# The bound $\sqrt3$ on π bonding and the free valence

## Statement

Take Hückel theory with one orbital per carbon, zero overlap and Hamiltonian $H=\alpha I+\beta A$. Here $\beta<0$, and $A_{rs}$ is 1 for σ-bonded pairs and 0 otherwise. The real orthonormal orbitals have coefficients $c_{kr}$, energies $\alpha+x_k\beta$ and occupations $0\le n_k\le2$. The density matrix $P=(p_{rs})$, the populations $q_r$ and the bond-order sums $N_r$ are

$$p_{rs}=\sum_k n_kc_{kr}c_{ks},\qquad q_r=p_{rr},\qquad N_r=\sum_sA_{rs}p_{rs}.\tag{1}$$

**An atom with $d$ neighbours obeys $N_r\le\sqrt d$.** The centre of trimethylenemethane reaches $\sqrt3$. For $d\le3$ the free valence therefore satisfies

$$F_r=\sqrt3-N_r\ge0.\tag{2}$$

Graphene, with $p=$ 0.525 per bond, has $F=$ 0.157. Including non-bonded $p_{rs}$ in $N_r$ gives the wrong value 0.732.

Graphene here means the half-filled ground state of a periodic honeycomb lattice with $L\times L$ cells and $M=2L^2$ atoms, where $L\ge2$ is not a multiple of 3. Its numerical values refer to $L\to\infty$. The Bloch levels are

$$x=\pm\left|1+e^{i\theta_1}+e^{i\theta_2}\right|,\qquad\theta_j=2\pi m_j/L,\quad m_j=0,\dots,L-1.$$

None is zero, and the positive ones are doubly occupied. By symmetry all bonds are equivalent and so are all atoms, whence $q_r=1$.

## A wrong attempt

**The following calculation is wrong.** Take the π bonding of atom $r$ to be the sum of all its off-diagonal elements:

$$\tilde N_r=\sum_{s\ne r}p_{rs}.\tag{W1}$$

Every graphene atom has three neighbours, so the orbital with equal coefficients $1/\sqrt M$ has $x=3$ and is doubly occupied. All other orbitals are orthogonal to it, so their coefficients sum to zero. Hence

$$\sum_sp_{rs}=2.\tag{W2}$$

Subtracting $q_r=1$ gives the **wrong answer**

$$\tilde N_r=1,\qquad\tilde F_r=\sqrt3-1=0.732.\tag{W3}$$

## The symptom

The lattice has dropped out. The argument for (W2) holds whenever all atoms have the same number of neighbours and the uniform orbital is doubly occupied. Ethylene, benzene and graphene all receive the same free valence, although their atoms have one, two and three neighbours.

The π energy turns this suspicion into a contradiction. By (1),

$$E_\pi=\operatorname{tr}(HP)=\alpha\sum_rq_r+\beta\sum_rN_r,\qquad\sum_rN_r=\sum_kn_kx_k.\tag{3}$$

For graphene this gives $N=\langle|x|\rangle$, averaged over all $M$ levels. Since $|x|\le3$ and $\langle x^2\rangle=\operatorname{tr}(A^2)/M=3$,

$$N=\langle|x|\rangle>\tfrac13\langle x^2\rangle=1.$$

The inequality is strict because some levels have $0<|x|<3$. The value 1 in (W3) is thus incompatible with the spectrum.

## The faulty line

The fault is (W1), which omits the factor $A_{rs}$; the sum rule (W2) is correct. A non-bonded $p_{rs}$ multiplies a zero element of $H$ and contributes nothing to (3). Moreover, (W1) has $M-1$ terms, so the Cauchy–Schwarz step below would give $\sqrt{M-1}$ in place of the $\sqrt3$ from which (W3) subtracts.

## The mended derivation

**The bound.** Orthonormality and $n_k^2\le2n_k$ give

$$\sum_sp_{rs}^2=(P^2)_{rr}=\sum_kn_k^2c_{kr}^2\le2q_r.$$

Removing the diagonal term $q_r^2$ leaves

$$\sum_{s\ne r}p_{rs}^2\le q_r(2-q_r)=1-(1-q_r)^2\le1.\tag{4}$$

The first inequality becomes an equality if every $n_k$ is 0 or 2. Non-bonded elements enter (4) as squares, so discarding them preserves the bound. The Cauchy–Schwarz inequality for the $d$ bonded terms then gives

$$N_r^2\le d\sum_sA_{rs}p_{rs}^2\le d,$$

which proves (2). Reaching $N_r=\sqrt d$ requires $q_r=1$, vanishing non-bonded $p_{rs}$ and $d$ equal bond orders $1/\sqrt d$.

**Attainment.** In trimethylenemethane, atom 0 is bonded to atoms $j=1,2,3$, and the levels are $x=\sqrt3,0,0,-\sqrt3$. The doubly occupied bonding orbital has coefficient $1/\sqrt2$ at the centre and $1/\sqrt6$ at each outer atom. For $x=0$, the secular equation of an outer atom forces the central coefficient to vanish. The remaining two electrons therefore add nothing to $p_{0j}$, however they share these two orbitals:

$$p_{0j}=\frac{2}{\sqrt2\sqrt6}=\frac1{\sqrt3},\qquad N_0=\sqrt3,\qquad F_0=0.$$

**Graphene.** As $L\to\infty$, the average $\langle|x|\rangle$ becomes

$$3p=\frac1{4\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\left|1+e^{i\theta_1}+e^{i\theta_2}\right|d\theta_1d\theta_2=\frac4{\pi^2}\int_0^{\pi/2}(1+a)\,\mathrm E\!\left(\frac{4a}{(1+a)^2}\right)du.$$

Here $u=(\theta_1-\theta_2)/2$ and $a=2\cos u$. The complete elliptic integral of the second kind, $\mathrm E(m)$ with parameter $m$, comes from integrating over $(\theta_1+\theta_2)/2$. Quadrature gives $p=$ 0.5249, which rounds to the stated 0.525.

## Size of the error

Ethylene has $p_{12}=1$. In benzene the three occupied ring orbitals give $[1+2\cos(\pi l/3)]/3$ for atoms $l$ steps apart, that is, $2/3$, $0$ and $-1/3$ for ortho, meta and para pairs.

| System | Bonded sum $N$ | Non-bonded sum $\tilde N-N$ | Correct $F$ | Wrong $\tilde F$ |
|---|---|---|---|---|
| Ethylene | 1 | 0 | 0.732 | 0.732 |
| Benzene | 4/3 | −1/3 | 0.399 | 0.732 |
| Graphene | 1.575 | −0.575 | 0.157 | 0.732 |

Ethylene has no non-bonded pair and hides the slip. In graphene the non-bonded elements sum to $1-3p<0$ and cancel part of the bonding. The free valence comes out too large by $3p-1=$ 0.575, a factor of 4.66. Used in (3), the wrong sum gives a π binding energy per atom of $|\beta|$ instead of 1.575 $|\beta|$, which is 36.5 % too small.

Combining (4) with the Cauchy–Schwarz step gives $N_r\le\sqrt{d\,q_r(2-q_r)}$, plotted against the population for $d=1,2,3$; each curve peaks at $\sqrt d$ for $q_r=1$. Ethylene reaches its bound, while benzene lies just below the peak for $d=2$ and graphene lies below the peak for $d=3$ by its free valence, 0.157. The wrong sum (W1) puts all three on the horizontal line $\tilde N=1$.

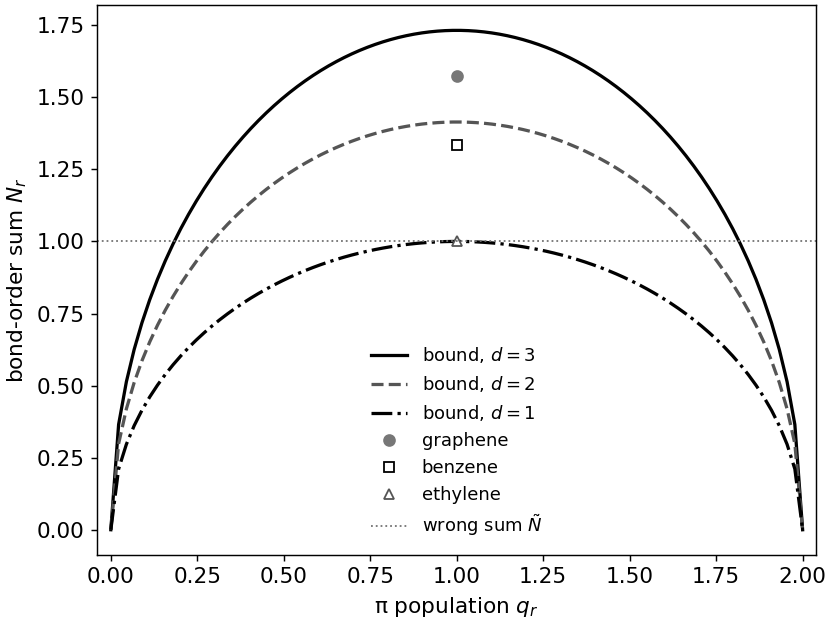

